## The claim and its conventions

**Student:** An electron needs the time $\int_0^W dx/v(x)$ to cross the drain depletion region of a HEMT. You say that the signal is delayed by less. How can a signal outrun the electrons that carry it?

**Lecturer:** The current in the drain lead starts when an electron enters the region, before that electron reaches the far side. The claim is

$$\tau=\int_0^W\frac{1-x/W}{v(x)}\,dx .$$

**Student:** Delay of what, relative to what?

**Lecturer:** Take a model HEMT with an InAs channel at a drain bias of 0.5 V. Its depletion region runs from $x=0$, the drain-side edge of the gated channel, to $x=W$, where the undepleted drain access region begins. We treat both ends as parallel conducting planes with a uniform permittivity $\varepsilon$ between them. The length $W$, the voltage $U$ between the planes and the ionized donor charge are constant in time. The velocity profile $v(x)>0$ is given and does not change with the signal.

Let $q>0$, so that an electron has charge $-q$. Two currents matter:

- $i_0(t)$ is $q$ times the number of electrons per second that cross $x=0$ into the region.
- $i(t)$ is the current in the drain lead, positive when conventional current enters the device at the drain.

For signals proportional to $e^{j\omega t}$, define $H(\omega)=i/i_0$. The low-frequency signal delay is

$$\tau=-\lim_{\omega\to0}\frac{\arg H(\omega)}{\omega}.$$

**Student:** The drain bias doesn't appear in your formula.

**Lecturer:** The formula takes $W$ and $v(x)$ as given at this bias. The constancy of $U$ also matters: a changing $U$ would add a capacitive current to the drain lead.

## First derivation: follow one electron

**Lecturer:** Put one electron at position $x$. What charge does it induce on the drain plane?

**Student:** I'd guess $q$ once it arrives, and nothing before.

**Lecturer:** Let Green's reciprocity theorem decide. It compares two electrostatic situations with the same conductors and the same permittivity.

- In the first, the electron sits at $x$, both planes are at zero potential, and the drain plane carries the induced charge $Q_W$.
- In the second, the gap is empty, the entrance plane is at zero potential and the drain plane is at $\varphi_1$. The potential in the gap is then $\varphi_1x/W$.

The theorem equates the charges of the first situation times the potentials of the second with the charges of the second times the potentials of the first. The latter sum is zero, so

$$-q\,\varphi_1\frac{x}{W}+Q_W\varphi_1=0,\qquad Q_W=q\,\frac{x}{W}.$$

**Student:** But your planes aren't at zero potential, and there are donors in the gap.

**Lecturer:** By superposition, the constant voltage and the constant donor charge add a constant to the charge on the drain plane. A constant drops out of the current. When the electron moves along $x=X(s)$, with $s$ the time since its entry, the lead supplies

$$\frac{dQ_W}{ds}=\frac{q}{W}\frac{dX}{ds}=\frac{q\,v(X)}{W}.$$

This current starts at entry. It ends at arrival, when the electron neutralizes the charge $q$ that has collected on the plane.

**Student:** So one electron gives a pulse that lasts for the whole transit. Where does a single delay come from?

**Lecturer:** From adding the pulses. Write the pulse as $q\,h(s)$ with $h(s)=(1/W)\,dX/ds$. Its area is one, because $X$ runs from $0$ to $W$. Electrons enter at the rate $i_0/q$, so

$$i(t)=\int h(s)\,i_0(t-s)\,ds .$$

Now label each moment by the position reached. The time to reach $x$ is

$$T(x)=\int_0^x\frac{dy}{v(y)},$$

and $h(s)\,ds=dx/W$. Hence

$$i(t)=\frac1W\int_0^W i_0\bigl(t-T(x)\bigr)\,dx,\qquad H(\omega)=\frac1W\int_0^W e^{-j\omega T(x)}\,dx .$$

Expand the exponential for small $\omega$:

$$H(\omega)=1-j\omega\,\frac1W\int_0^W T(x)\,dx+O(\omega^2).$$

The phase to first order gives

$$\tau=\frac1W\int_0^W T(x)\,dx=\frac1W\int_0^W dx\int_0^x\frac{dy}{v(y)} .$$

**Student:** That is the mean time to reach a plane, averaged over all planes. It doesn't look like your formula.

**Lecturer:** Exchange the order of integration. The domain is $0<y<x<W$. For fixed $y$, the variable $x$ covers a length $W-y$, so

$$\tau=\frac1W\int_0^W\frac{W-y}{v(y)}\,dy=\int_0^W\frac{1-y/W}{v(y)}\,dy .$$

**Student:** I object. The pulse height is $qv/W$, so a fast electron near the exit makes a large current there. Shouldn't speed near the exit count most?

**Lecturer:** The height grows with $v$, but the time spent in a slab $dx$ shrinks as $1/v$. Each slab therefore contributes the charge $q\,dx/W$, whatever the speed. What speed changes is the timing. An extra time $\delta t$ spent at $x$ postpones all the charge that has yet to be delivered, which is the fraction $1-x/W$. The mean delivery time grows by $(1-x/W)\,\delta t$. Near the entrance almost the whole pulse waits, and near the exit almost none of it does.

## Second derivation: balance charge and field

**Student:** I'd trust this more without induced pulses. Can you get the weight from fields alone?

**Lecturer:** Yes. Let $n(x,t)$ be the electron density, $A$ the cross-section of the plane-parallel model, $\rho_d(x)$ the fixed donor charge density and $E(x,t)$ the field along $+x$. Poisson's equation gives

$$E(x,t)=E(0,t)+\frac1\varepsilon\int_0^x\bigl[\rho_d(y)-q\,n(y,t)\bigr]dy .$$

The drain side is higher in potential by $U$, so $\int_0^W E\,dx=-U$. Integrate the field over the gap. The charge at $y$ contributes for every $x>y$, a length $W-y$, and therefore

$$E(0,t)=-\frac UW-\frac1\varepsilon\int_0^W\Bigl(1-\frac yW\Bigr)\bigl[\rho_d(y)-q\,n(y,t)\bigr]dy .$$

**Student:** There is the weight already, and nothing has moved yet.

**Lecturer:** Here it comes from the voltage constraint. Next, use the fact that in one dimension the sum of conduction and displacement current is the same at every plane. Conventional current along $+x$ is $-i_0$ at the entrance, and the total is $-i$, so

$$-i=-i_0+\varepsilon A\,\frac{dE(0,t)}{dt}.$$

Since $U$, $W$ and $\rho_d$ are constant, differentiating $E(0,t)$ gives

$$i=i_0-\frac{dQ}{dt},\qquad Q(t)=qA\int_0^W\Bigl(1-\frac xW\Bigr)n(x,t)\,dx .$$

**Student:** The permittivity has gone.

**Lecturer:** It divides the charge in Poisson's equation and multiplies the field in the displacement current, so a uniform $\varepsilon$ cancels.

**Student:** You still need $n(x,t)$. If you insert the steady-state density, aren't you assuming away the very delay you want?

**Lecturer:** Let us count orders. The conduction current at $x$, in the same sign convention as $i_0$, is $qAnv$. Electron conservation gives

$$qA\,n(x,t)\,v(x)=i_0(t)-\frac{d}{dt}\int_0^x qA\,n(y,t)\,dy .$$

The last term contains a time derivative, so for a slow signal

$$qA\,n(x,t)=\frac{i_0(t)}{v(x)}+\text{terms in } \frac{di_0}{dt}\text{ and higher derivatives}.$$

The balance contains $dQ/dt$, which adds one more derivative. The omitted terms therefore enter $i$ at second order or higher:

$$i=i_0-\frac{di_0}{dt}\int_0^W\frac{1-x/W}{v(x)}\,dx+\text{terms in }\frac{d^2i_0}{dt^2}\text{ and higher}.$$

In phasors this is $H(\omega)=1-j\omega\tau+O(\omega^2)$, with the same $\tau$ as before. The steady density suffices because the delay is a first-order quantity.

## What the weighting does

**Student:** Then for uniform velocity I get

$$\tau=\frac1v\int_0^W\Bigl(1-\frac xW\Bigr)dx=\frac{W}{2v},$$

half the transit time. Does overshoot change more than the average speed?

**Lecturer:** Compare two profiles that have the same transit time. Assume a depletion length of 60 nm, a fast velocity $v_f$ of 6 × 10⁵ m/s and a slow velocity $v_s$ of 2 × 10⁵ m/s. Each velocity holds over one half of the length. These are assumed parameters of the model, so the delays are the model's too.

The integral of $1-x/W$ over the first half is $3W/8$, and over the second half it is $W/8$. Thus

$$\tau_{\text{fast first}}=\frac W8\Bigl(\frac3{v_f}+\frac1{v_s}\Bigr),\qquad
\tau_{\text{slow first}}=\frac W8\Bigl(\frac1{v_f}+\frac3{v_s}\Bigr).$$

| Profile | Transit time (fs) | Signal delay (fs) |
|---|---:|---:|
| Fast half at the entrance | 200 | 75 |
| Fast half at the exit | 200 | 125 |

**Student:** The two delays add up to one transit time. Coincidence?

**Lecturer:** No. Reversing a profile replaces $v(x)$ by $v(W-x)$, which turns the weight $1-x/W$ into $x/W$. The two weights add to one, so the two delays add to $T(W)$ for any profile.

How can the signal delays differ when the transit times are equal? The plot follows the charge $Q_W/q$ that one electron induces on the drain plane in each profile, for $W$ = 60 nm, $v_f$ = 6 × 10⁵ m/s and $v_s$ = 2 × 10⁵ m/s, and vertical lines mark the two delays $\tau$. Both curves reach one at 200 fs, but half the charge has been induced after 50 fs when the fast half comes first, and only after 150 fs when it comes last.

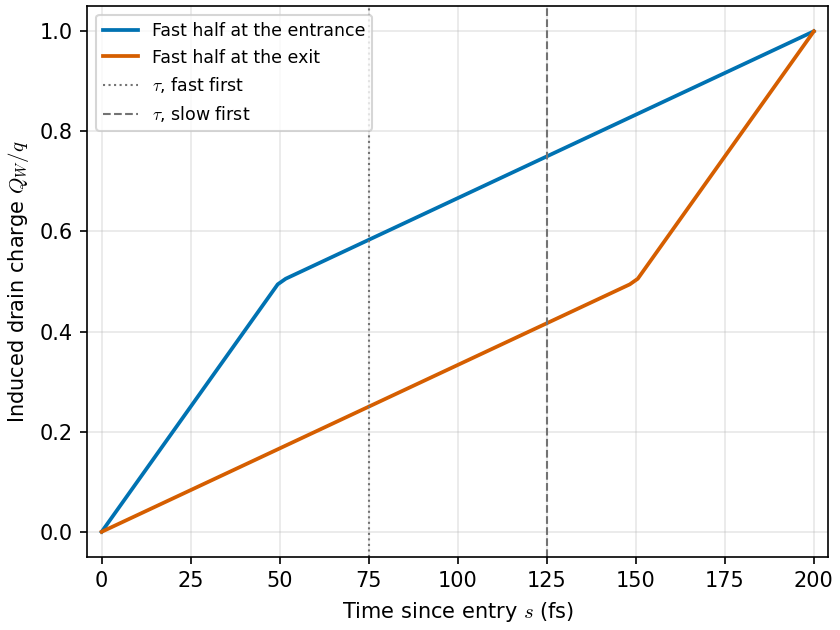

**Student:** So I should put every bit of extra speed at the entrance.

**Lecturer:** Check what you hold fixed. A small change $\delta v(x)$ gives

$$\delta\tau=-\int_0^W\Bigl(1-\frac xW\Bigr)\frac{\delta v(x)}{v(x)^2}\,dx .$$

Starting from uniform velocity, the benefit of a given $\delta v$ falls linearly from the entrance to the exit. Starting from the fast-first profile, the factor $1/v^2$ competes with the weight. Just beyond the midpoint the weight is $1/2$, but the velocity is the slow one. The benefit per unit of added speed there is

$$\frac{1/(2v_s^2)}{1/v_f^2}=\frac{v_f^2}{2v_s^2}$$

times the benefit at the entrance, which is 4.50 in this model. A given saving in *time* is worth most at the entrance. A given gain in *speed* can be worth more where the electrons are slow.

**Student:** And how low is "low frequency"?

**Lecturer:** The first derivation gives $H(\omega)$ beyond first order, so we can test a frequency. For the fast-first profile at 3 × 10¹¹ Hz, the integral for $H$ gives a phase delay $-\arg H/\omega$ of 74.93 fs, against $\tau$ = 75.00 fs. The magnitude $|H|$ is 0.9937. In this model, at this frequency, the first-order delay agrees with the phase delay to within 0.2 percent.

## What each route assumes

**Student:** If both routes give the same formula, why keep two?

**Lecturer:** Their premises overlap without coinciding. Both use electrostatic fields, parallel planes, a uniform permittivity, constant $W$, $U$ and donor charge, and a velocity profile that the signal leaves unchanged.

**The electron-pulse route** adds these premises:

- Every electron follows the same $T(x)$.
- The pulses add linearly, with the entry rate given by $i_0$.
- The signal is slow in the last step, where $H(\omega)$ is reduced to its first-order phase. The integral for $H(\omega)$ itself does not need this premise.

**The charge-and-field route** adds these:

- Electrons are conserved between the planes, with no generation, recombination or trapping.
- The velocity is the ratio of electron flux to electron density at each plane. No individual trajectory is needed.
- The signal is slow when the density is replaced by its steady form.

**Student:** Real electrons wouldn't share one velocity. Does the pulse route then fail?

**Lecturer:** It can be extended. Suppose group $k$ carries a constant fraction $p_k$ of the flux and moves forward with velocity $v_k(x)$. Averaging the single-group delays gives

$$\tau=\int_0^W\Bigl(1-\frac xW\Bigr)\sum_k\frac{p_k}{v_k(x)}\,dx .$$

The density of group $k$ is its flux divided by $v_k$, so the sum is the total density per unit flux. That is $1/v$ as the second route defines it. The velocity in the formula is thus a flux-weighted harmonic mean, and slow groups count strongly.

**Student:** My last objection is the geometry. A HEMT gate lies above the channel. Why should it act as a plane at $x=0$?

**Lecturer:** That is a premise of the model, and the pulse route shows what replaces it. Let $g(x)$ be the potential along the electron path when the drain conductor is at unit potential, all other conductors are at zero, and the space charge is removed. Reciprocity then gives an induced drain charge $q\,g(x)$. Let the path start where $g=0$ and end where $g=1$. The mean delivery time is

$$\tau=\int_0^W T(x)\,\frac{dg}{dx}\,dx=T(W)-\int_0^W\frac{g(x)}{v(x)}\,dx=\int_0^W\frac{1-g(x)}{v(x)}\,dx ,$$

where the middle step is an integration by parts. Parallel planes give $g=x/W$ and return the original formula.

**Student:** So the electron's speed sets how long it stays at each place, and the electrodes set how much of the signal is still waiting there.

**Lecturer:** And the drain delay is the integral of the product of the two.